\section*{Margin comments on the Kirkwood--Monroe instability: what the second variation leaves out}

\paragraph{Comment 1. The statement, with its conventions.}
Let $\rho$ be the density of a uniform liquid at temperature $T$ and chemical potential $\mu$, with $\beta=1/k_BT$. Fourier transforms are $\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The direct correlation function is $c=-\delta^2(\beta F_{\rm ex})/\delta\rho\,\delta\rho$, where $F_{\rm ex}$ is the excess free energy. The ideal gas contributes $1/\rho$ to the second derivative of the grand potential, so a small density change $\delta\rho$ costs
\begin{equation}
\beta\,\delta^2\Omega=\frac12\int\frac{d^3k}{(2\pi)^3}\,\frac{1-\rho\hat c(k)}{\rho}\,|\delta\hat\rho(\mathbf k)|^2,
\qquad \frac1{S(k)}=1-\rho\hat c(k).
\end{equation}
The liquid is marginal when $\rho\hat c(k^*)=1$ is first reached, and linearly unstable when $\rho\hat c(k^*)>1$. With the mean-field closure $c=-\beta v$ the marginal line is
\begin{equation}
k_BT=\rho\,|\hat v(k^*)|,
\end{equation}
where $k^*$ is the position of the most negative minimum of $\hat v$.

The assumption examined here is that density waves of infinitesimal amplitude decide the fate of the liquid. It enters at the moment the expansion of $\Omega$ is cut after second order. A positive second variation makes the liquid a local minimum. It does not exclude a lower minimum at finite amplitude. The mean-field closure is kept as a premise throughout, so every result below concerns the mean-field functional.

\paragraph{Comment 2. The line for penetrable spheres.}
Take $v(r)=\varepsilon$ for $r<\sigma$ and $v(r)=0$ beyond, with $\varepsilon>0$. With $x=k\sigma$,
\begin{equation}
\hat v(k)=\varepsilon\sigma^3u(x),\qquad
u(x)=4\pi\,\frac{\sin x-x\cos x}{x^3},\qquad
u'(x)=-\frac{4\pi\,j_2(x)}{x},
\end{equation}
where $j_2$ is a spherical Bessel function. The function $u$ falls from $u(0)=4\pi/3$ until the first positive zero of $j_2$, at $x^*=$ 5.763. There $u(x^*)=$ −0.3610.

This minimum must also be the deepest. From $x^*$ to the next zero of $j_2$, at $x=$ 9.095, $u$ rises. From that zero onward,
\begin{equation}
|u(x)|\le\frac{4\pi}{x^2}\sqrt{1+\frac1{x^2}},
\end{equation}
because $|\sin x-x\cos x|\le\sqrt{1+x^2}$. The bound decreases with $x$, and at the second zero it is already below $|u(x^*)|$. No later minimum can compete.

Density and temperature enter through one coupling, $g=\beta\varepsilon\rho\sigma^3$. The line is
\begin{equation}
g_\lambda=\frac1{|u(x^*)|},
\end{equation}
which equals 2.770. At the chosen high density $\rho\sigma^3=$ 10 this means $k_BT/\varepsilon=$ 3.61.

\paragraph{Comment 3. The functional before it is cut.}
Write the modulated density as $\rho(1+m(\mathbf r))$, with $m$ periodic and Fourier coefficients $m_{\mathbf G}$. Angle brackets denote the average over a unit cell. The terms linear in $m$ cancel because the uniform state is stationary at its own $\mu$. What remains is
\begin{equation}
\Phi\equiv\frac{\beta(\Omega[\rho(1+m)]-\Omega[\rho])}{\rho V}
=\big\langle(1+m)\ln(1+m)-m\big\rangle
+\frac g2\sum_{\mathbf G}u(G\sigma)\,|m_{\mathbf G}|^2 .
\label{full}
\end{equation}
The interaction is quadratic in $m$, so all higher variations come from the ideal gas:
\begin{equation}
(1+m)\ln(1+m)-m=\frac{m^2}2-\frac{m^3}6+\frac{m^4}{12}-\dots
\end{equation}
The quadratic part of $\Phi$ is $\frac12\sum_{\mathbf G}D_G|m_{\mathbf G}|^2$ with $D_G=1+g\,u(G\sigma)$, which is $1/S(G)$ in this closure. Define the distance from the line by
\begin{equation}
\tau=D_{k^*}=1-\frac g{g_\lambda}.
\end{equation}

\paragraph{Comment 4. Why the cubic term survives.}
For a single plane wave $\langle m^3\rangle=0$, and the third variation stays hidden. It appears once three wavevectors of length $k^*$ can add to zero. A set with this property consists of the twelve vectors $(k^*/\sqrt2)(\pm1,\pm1,0)$ and their permutations. They are the shortest reciprocal vectors of a body-centred cubic lattice. Give them equal real amplitudes $A>0$. With $X,Y,Z$ the three cubic phases,
\begin{equation}
m_1=4\,(\cos X\cos Y+\cos Y\cos Z+\cos Z\cos X)\,A.
\label{star}
\end{equation}
The average $\langle m_1^n\rangle/A^n$ counts the ordered $n$-tuples of these vectors that sum to zero. For $n=2$ there are twelve. For $n=3$ there are 48, since each vector has four partners whose sum with it lies again in the set. For $n=4$ there are 540. Hence the twelve waves alone give
\begin{equation}
\Phi_1=6\tau A^2-8A^3+45\,A^4+\dots
\end{equation}
The cubic term is negative for $A>0$, which means that a density concentrated into peaks gains from it. At $\tau=0$ it lowers $\Phi$ below zero at small $A$, so the transition must occur at some $\tau>0$.

\paragraph{Comment 5. The harmonics belong to the same order.}
The coefficient 45 is not yet the full fourth-order coefficient. The square $m_1^2$ has Fourier components outside the original set, and through the cubic term they drive further waves $b_{\mathbf G}$ of order $A^2$. Their contribution is
\begin{equation}
\sum_{\mathbf G}\Big[\tfrac12D_G|b_{\mathbf G}|^2-\tfrac12(m_1^2)_{\mathbf G}\,b_{\mathbf G}^{*}\Big],
\qquad
b_{\mathbf G}=\frac{(m_1^2)_{\mathbf G}}{2D_G},
\end{equation}
where the second formula is the minimising amplitude. Inserting it gives $-\sum_{\mathbf G}|(m_1^2)_{\mathbf G}|^2/(8D_G)$, which is of order $A^4$. The minimum exists because $D_G\ge\tau>0$ for every $G$, by Comment 2.

The ordered pairs of original vectors supply the components:
\begin{itemize}
\item $\mathbf G=0$: one vector, twelve pairs.
\item $G=\sqrt2\,k^*$: six vectors, four pairs each.
\item $G=\sqrt3\,k^*$: twenty-four vectors, two pairs each.
\item $G=2k^*$: twelve vectors, one pair each.
\end{itemize}
The remaining pairs return to the original set, with four pairs for each of its twelve vectors. The component $\mathbf G=0$ is a change of mean density. It is allowed because $\mu$ is fixed, not the particle number. With subscripts giving $G/k^*$, the fourth-order result is
\begin{equation}
\Phi=6\tau A^2-8A^3+B\,A^4,\qquad
B=45-\frac{18}{D_0}-\frac{12}{D_{\sqrt2}}-\frac{12}{D_{\sqrt3}}-\frac{3}{2D_2}.
\label{landau}
\end{equation}
Every subtracted term is positive, so the harmonics make the fourth-order barrier against large amplitudes weaker.

\paragraph{Comment 6. The first correction to the line.}
The modulated state and the liquid have equal grand potential when $\Phi=0$ and $d\Phi/dA=0$ hold together at $A\ne0$. After division by powers of $A$, the conditions read
\begin{equation}
6\tau-8A+BA^2=0,\qquad 12\tau-24A+4BA^2=0 .
\end{equation}
Subtracting half of the second from the first gives $A(4-BA)=0$, and therefore
\begin{equation}
A_t=\frac4B,\qquad \tau_t=\frac8{3B},\qquad
\frac{g_t}{g_\lambda}=1-\frac8{3B(g_t)} .
\label{shift}
\end{equation}
The last relation is an equation for $g_t$, because the $D_G$ in $B$ depend on $g$. Its counterpart in terms of temperature at fixed density is
\begin{equation}
k_BT_t=\frac{\rho|\hat v(k^*)|}{1-8/(3B)} .
\end{equation}
Thus the first correction raises the temperature at which the uniform liquid ceases to be favoured. At fixed temperature it lowers the corresponding density.

For penetrable spheres the solution has $B=$ 21.9, $A_t=$ 0.182 and $\tau_t=$ 0.122. The coupling at the transition is $g_t=$ 2.43, which lies 12.2 per cent below $g_\lambda$. At $\rho\sigma^3=$ 10 the transition temperature becomes $k_BT_t/\varepsilon=$ 4.11, compared with 3.61 on the line. If the harmonics of Comment 5 were left out, $B$ would be 45 and the shift would be 5.93 per cent.

At $g_t$ the liquid still has $S(k^*)=1/\tau_t=$ 8.22. Its structure factor is finite when the modulated state takes over.

\paragraph{Comment 7. A bound that needs no expansion.}
At its maximum the sum $m_1$ of the twelve waves reaches twelve times $A$. At $A_t$ this is 2.19, which exceeds 1, the radius of convergence of the logarithmic series. The fourth-order shift is therefore an estimate. A bound follows from inserting $m_1$ into the unexpanded functional \eqref{full}.

First, the density must stay positive. Equation \eqref{star} is linear in $\cos Z$, so for given $X,Y$ its minimum lies at $\cos Z=\pm1$. There
\begin{equation}
\frac{m_1}{A}=4\big[(\cos X\pm1)(\cos Y\pm1)-1\big]\ge-4,
\end{equation}
with equal signs in both factors. Any $A<1/4$ is admissible, and $A_t$ satisfies this.

Next, write $1+m_1=P+Q\cos Z$ with $P=1+(4\cos X\cos Y)\,A$ and $Q=4\,(\cos X+\cos Y)\,A$. The average over $Z$ can be done in closed form:
\begin{equation}
\big\langle(P+Q\cos Z)\ln(P+Q\cos Z)\big\rangle_Z
=P\ln\frac{P+R}2+P-R,\qquad R=\sqrt{P^2-Q^2}.
\end{equation}
Let $J(A)$ be the average of the right-hand side over $X$ and $Y$. Since $\langle m_1\rangle=0$,
\begin{equation}
\Phi_1(A)=J(A)-6\,\frac g{g_\lambda}\,A^2 .
\end{equation}
This is negative whenever
\begin{equation}
\frac g{g_\lambda}>\frac{J(A)}{6A^2}.
\end{equation}
With $A=A_t$ as trial amplitude the right-hand side is 0.910. In the mean-field functional the uniform liquid has therefore lost its place as the lowest state at a coupling at least 8.98 per cent below the instability. This bound exceeds half of the fourth-order estimate. It relies neither on small $m$ nor on the body-centred cubic state being the best modulation, because any lower state would move the transition further from the line.

The fourth-order results with and without harmonics are compared here with the unexpanded trial value at $A_t$, each given as the coupling $g/g_\lambda$ at which a modulation of amplitude $A$ has $\Phi=0$; in the curve with harmonics, $B$ is held at its transition value 21.9. Both curves leave the linear instability at $A=0$ and first fall, so a modulation of small but finite amplitude already matches the liquid at a lower coupling. The curve with harmonics has its minimum 0.878 at $A_t$, where the unexpanded value 0.910 lies between the two curves.

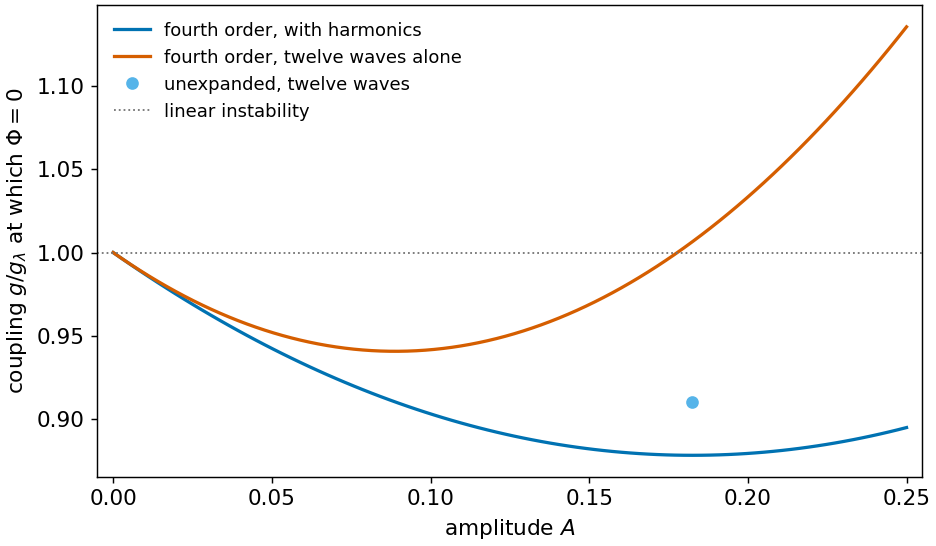

\paragraph{Comment 8. High density does not remove the correction.}
Equations \eqref{full} and \eqref{shift} contain $\rho$, $T$ and $\varepsilon$ through $g$ alone. Doubling the density at fixed $g$ doubles both $k_BT_\lambda$ and $k_BT_t$ and leaves their ratio at 1.14. Within the mean-field functional the fractional shift is thus fixed by the shape of the potential. The line $k_BT=\rho|\hat v(k^*)|$ marks where the liquid stops being a local minimum. The liquid stops being the lowest state before that line is reached.